Ligand loss per metal from the half-cycle mass ratio

In an atomic layer deposition cycle with a metal precursor MLₙ and water, some of the n ligands leave as HL during the metal pulse and the rest leave during the water pulse. The ratio of two mass gains determines this split. We derive the relation twice, first by counting surface groups and then by balancing the flows between gas and solid, and apply it to HfCl₄ and water on hafnia.

1. Definitions and premises

M is the metal, and L is a singly bonded ligand that stays intact. The symbol μ(X) denotes the mass of one formula unit of X. The result contains ratios of such masses, so molar masses can be used in their place. All amounts and mass gains are per unit substrate area.

A cycle has a metal half (precursor pulse and purge) and a water half (water pulse and purge). Let m₀ be the mass before the metal half, m₁ the mass after it, and m₂ the mass after the water half. Define

Δm₁ = m₁ − m₀,  Δm₂ = m₂ − m₁,  Δm_c = m₂ − m₀,

R = Δm₁/Δm_c.

A constant offset or calibration factor of the mass sensor cancels in R. Let Γ > 0 be the number of metal atoms retained in the metal half. The ligand loss x is the number of HL molecules released in that half, divided by Γ.

Every exchange is counted net: a molecule that adsorbs and leaves unchanged within the same half counts as zero. The premises are:

P1. The solid takes up MLₙ and water and releases HL. It exchanges no other species with the gas.

P2. There is no net exchange of water in the metal half and none of MLₙ in the water half.

P3. The cycle is steady. The amounts of H and L held by film and surface together are the same at its end as at its start.

P4. Neither half has a net uptake of HL.

We shall show that the cycle deposits MO_(n/2) and that

x = [μ(MLₙ) − R μ(MO_(n/2))]/μ(HL),  with 0 ≤ x ≤ n.  (1)

2. First route: counting surface groups

This route writes down surface reactions and weighs the atoms that each adds to or removes from the surface. A leading dash marks a group bound to the solid.

In the metal half, a precursor molecule reacts with j hydroxyl groups:

j –OH + MLₙ → (–O–)ⱼMLₙ₋ⱼ + j HL,  j = 0, 1, …, n.

The case j = 0 is a molecule that stays adsorbed with all its ligands. Let pⱼ be the fraction of retained metal atoms that react with j hydroxyls. Then Σ pⱼ = 1 and x = Σ j pⱼ, so x lies between 0 and n.

Each event adds one M and n − j ligands to the surface and removes j hydrogen atoms. The hydroxyl oxygen stays in place. Summing over the events gives

Δm₁ = Γ Σ pⱼ [μ(M) + (n − j) μ(L) − j μ(H)]
    = Γ [μ(M) + (n − x) μ(L) − x μ(H)].  (2)

Per metal atom, the surface has gained n − x ligands and lost x hydroxyls.

In the water half, allow two reactions. Hydrolysis replaces a ligand by a hydroxyl and occurs h times per metal atom:

–L + H₂O → –OH + HL.

The opening of an oxygen bridge creates two hydroxyls and occurs a net b times per metal atom:

–O– + H₂O ⇌ 2 –OH.

A negative b means net condensation of hydroxyls into bridges. By P3 the water half must remove the added ligands and restore the lost hydroxyls:

h = n − x,  h + 2b = x.

Hence

b = x − n/2.  (3)

The net water consumption is h + b = n/2 per metal atom. It is positive for either sign of b, in agreement with P1.

A hydrolysis changes the surface mass by μ(O) + μ(H) − μ(L), and a bridge opening changes it by μ(O) + 2μ(H). Therefore

Δm₂ = Γ {(n − x)[μ(O) + μ(H) − μ(L)] + (x − n/2)[μ(O) + 2μ(H)]}.  (4)

Now add (2) and (4). The ligand terms cancel. The coefficient of μ(H) is −x + (n − x) + (2x − n) = 0, and that of μ(O) is (n − x) + (x − n/2) = n/2. This leaves

Δm_c = Γ [μ(M) + (n/2) μ(O)] = Γ μ(MO_(n/2)).  (5)

Since μ(MLₙ) = μ(M) + n μ(L) and μ(HL) = μ(H) + μ(L), the bracket in (2) equals μ(MLₙ) − x μ(HL). Dividing (2) by (5) removes Γ:

R = [μ(MLₙ) − x μ(HL)]/μ(MO_(n/2)).  (6)

Solving (6) for x gives (1).

3. Second route: balancing flows across a boundary

This route uses no surface reaction. Draw a boundary around the substrate, the film and everything adsorbed on it, and follow the molecules that cross it.

Let J_P(t) and J_W(t) be the net rates at which precursor and water enter, and let J_A(t) be the net rate at which HL leaves. By P1 these are all the flows. Conservation of M, L, H and O gives the rates of change of their amounts N inside the boundary:

dN_M/dt = J_P,
dN_L/dt = n J_P − J_A,
dN_H/dt = 2 J_W − J_A,
dN_O/dt = J_W.  (7)

Conservation of mass gives

dm/dt = μ(MLₙ) J_P + μ(H₂O) J_W − μ(HL) J_A.  (8)

Integrate over a full cycle. By P2 the integral of J_P is Γ. Call the integrals of J_W and J_A W and A. By P3 the changes of N_L and N_H vanish, so

0 = nΓ − A,  0 = 2W − A.

Thus A = nΓ and W = nΓ/2, whatever the time dependence of the flows. The solid gains Γ metal atoms and nΓ/2 oxygen atoms, so the deposit has the composition MO_(n/2). The integral of (8) is

Δm_c = Γ [μ(MLₙ) + (n/2) μ(H₂O) − n μ(HL)].

The H and L masses cancel in the bracket, which equals μ(MO_(n/2)). The full-cycle gain therefore counts the metal atoms:

Γ = Δm_c/μ(MO_(n/2)).  (9)

Next integrate (8) over the metal half alone. By P2 the precursor contributes its whole integral Γ and water contributes nothing. If A₁ molecules of HL leave in this half,

Δm₁ = Γ μ(MLₙ) − A₁ μ(HL).

The HL released is thus the shortfall of the mass gain below the mass of the precursor that entered:

A₁ = [Γ μ(MLₙ) − Δm₁]/μ(HL).  (10)

By definition x = A₁/Γ, and by (9) Δm₁/Γ = R μ(MO_(n/2)). Dividing (10) by Γ therefore gives (1). Finally, P4 requires 0 ≤ A₁ ≤ A = nΓ, which is the range 0 ≤ x ≤ n.

4. What each route assumes

The first route assumes a mechanism. Ligands leave the metal pulse by reacting with hydroxyls, and the water pulse acts through hydrolysis and the opening or closing of bridges. P1 and P2 are built into this list of reactions, and P3 enters as the restoration of the hydroxyl and ligand counts. P4 follows, because the two halves release x and n − x molecules of HL per metal atom. In return for the mechanism, the route identifies xΓ as the number of hydroxyls consumed and gives the net bridge reaction through (3).

The second route assumes conservation and P1 to P3, and uses P4 for the range of x alone. It holds whether the hydrogen in HL comes from hydroxyls or from water already adsorbed on the surface. For the same reason it gives the amount of HL released without identifying the sites that supplied it.

Neither route uses a rate law or requires the pulses to saturate. Both give a mean: (2) depends on the fractions pⱼ through x alone. A surface on which every metal atom loses two ligands has the same R as one on which half lose one and half lose three.

The flow balance also gives the error when P2 and P3 are relaxed. Suppose that d water molecules per metal atom desorb in the metal half, and that each cycle buries r ligands per metal atom while the hydrogen content stays steady. Then (7) gives A = (n − r)Γ and W = (n − r)Γ/2, and (8) gives

Δm₁ = Γ [μ(MLₙ) − x μ(HL) − d μ(H₂O)],

Δm_c = Γ {μ(MO_(n/2)) + r [μ(HL) − μ(H₂O)/2]}.

Inserting their ratio R into (1) returns an apparent loss x_app, with

x_app − x = {d μ(H₂O) + R r [μ(HL) − μ(H₂O)/2]}/μ(HL).  (11)

5. Example: HfCl₄ and water on hafnia

Consider a cycle at 300 °C that obeys P1 to P4. Here n = 4, and the net reaction is

HfCl₄ + 2 H₂O → HfO₂ + 4 HCl.

Temperature does not appear in (1), so it enters the result through the reading R. Take the atomic masses Hf 178.49 amu, Cl 35.45 amu, O 15.999 amu and H 1.008 amu. The formula masses are 320.29 amu for HfCl₄, 210.49 amu for HfO₂ and 36.46 amu for HCl. Equation (1) becomes

x = 8.785 − 5.773 R.

Equation (6) gives the ratios for whole-number losses:

x = 0:  R = 1.522
x = 1:  R = 1.348
x = 2:  R = 1.175
x = 3:  R = 1.002
x = 4:  R = 0.829

A ratio outside the interval from 0.829 to 1.522 contradicts at least one premise. Since Δm₂ = (1 − R)Δm_c, the water half lowers the mass when R > 1, that is, when x is below 3.01.

Take the made-up readings Δm₁ = 60 ng/cm² and Δm_c = 50 ng/cm². They give R = 1.20 and

x = 1.86.

By (9), the cycle deposits 1.43 Hf atoms per nm². The metal half releases 2.66 HCl molecules per nm², and the water half releases 3.07 per nm². In the mechanism of the first route, each Hf atom brings 2.14 chlorine atoms into the water half. Equation (3) gives b = -0.14, a net condensation of hydroxyls.

The HfCl₄ half gains more mass than the water half at every ligand loss, as the plot of their shares R and 1 − R against x shows for a cycle that obeys P1 to P4. By (6), R falls linearly from 1.522 at x = 0 to 0.829 at x = 4, while the share of the water half rises and changes sign at x = 3.01. The made-up readings, at x = 1.86, lie in the range where the water half lowers the mass.

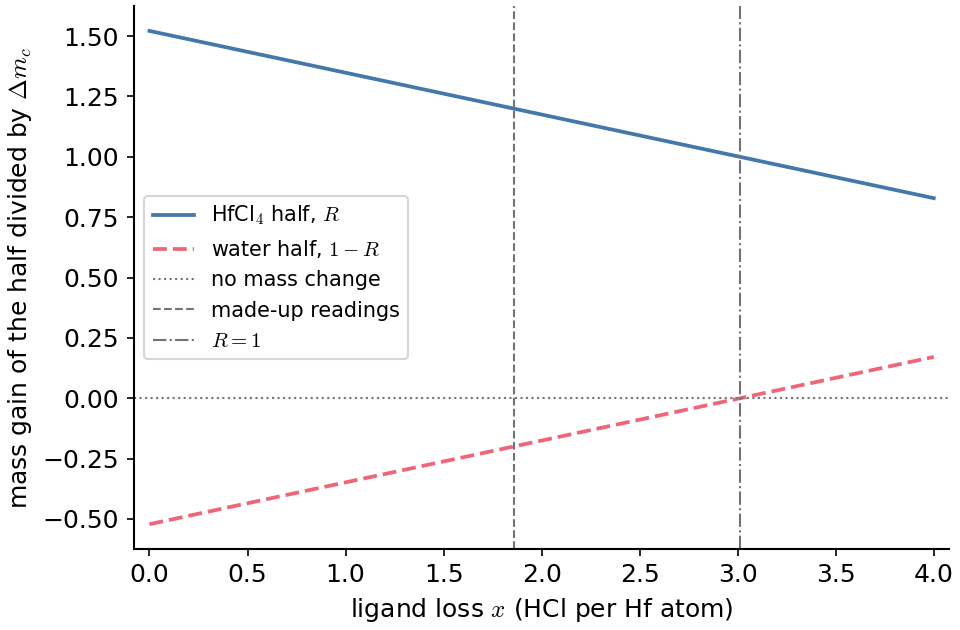

For the uncertainty, let m₀, m₁ and m₂ have independent errors with the same standard deviation u. The derivatives of R with respect to them are (R − 1)/Δm_c, 1/Δm_c and −R/Δm_c. First-order propagation through (1) gives

u_x = [μ(MO_(n/2))/μ(HL)] (u/Δm_c) √[1 + R² + (R − 1)²].  (12)

With an assumed u = 0.5 ng/cm², the standard uncertainty of x is 0.09.

For the systematic error, (11) shows that an assumed water loss d = 0.2 would by itself make the apparent loss exceed the true one by 0.099. An assumed chlorine burial r = 0.02 per Hf atom would by itself make it exceed the true one by 0.018. In this model both effects make (1) overestimate the number of chlorine ligands lost in the HfCl₄ pulse.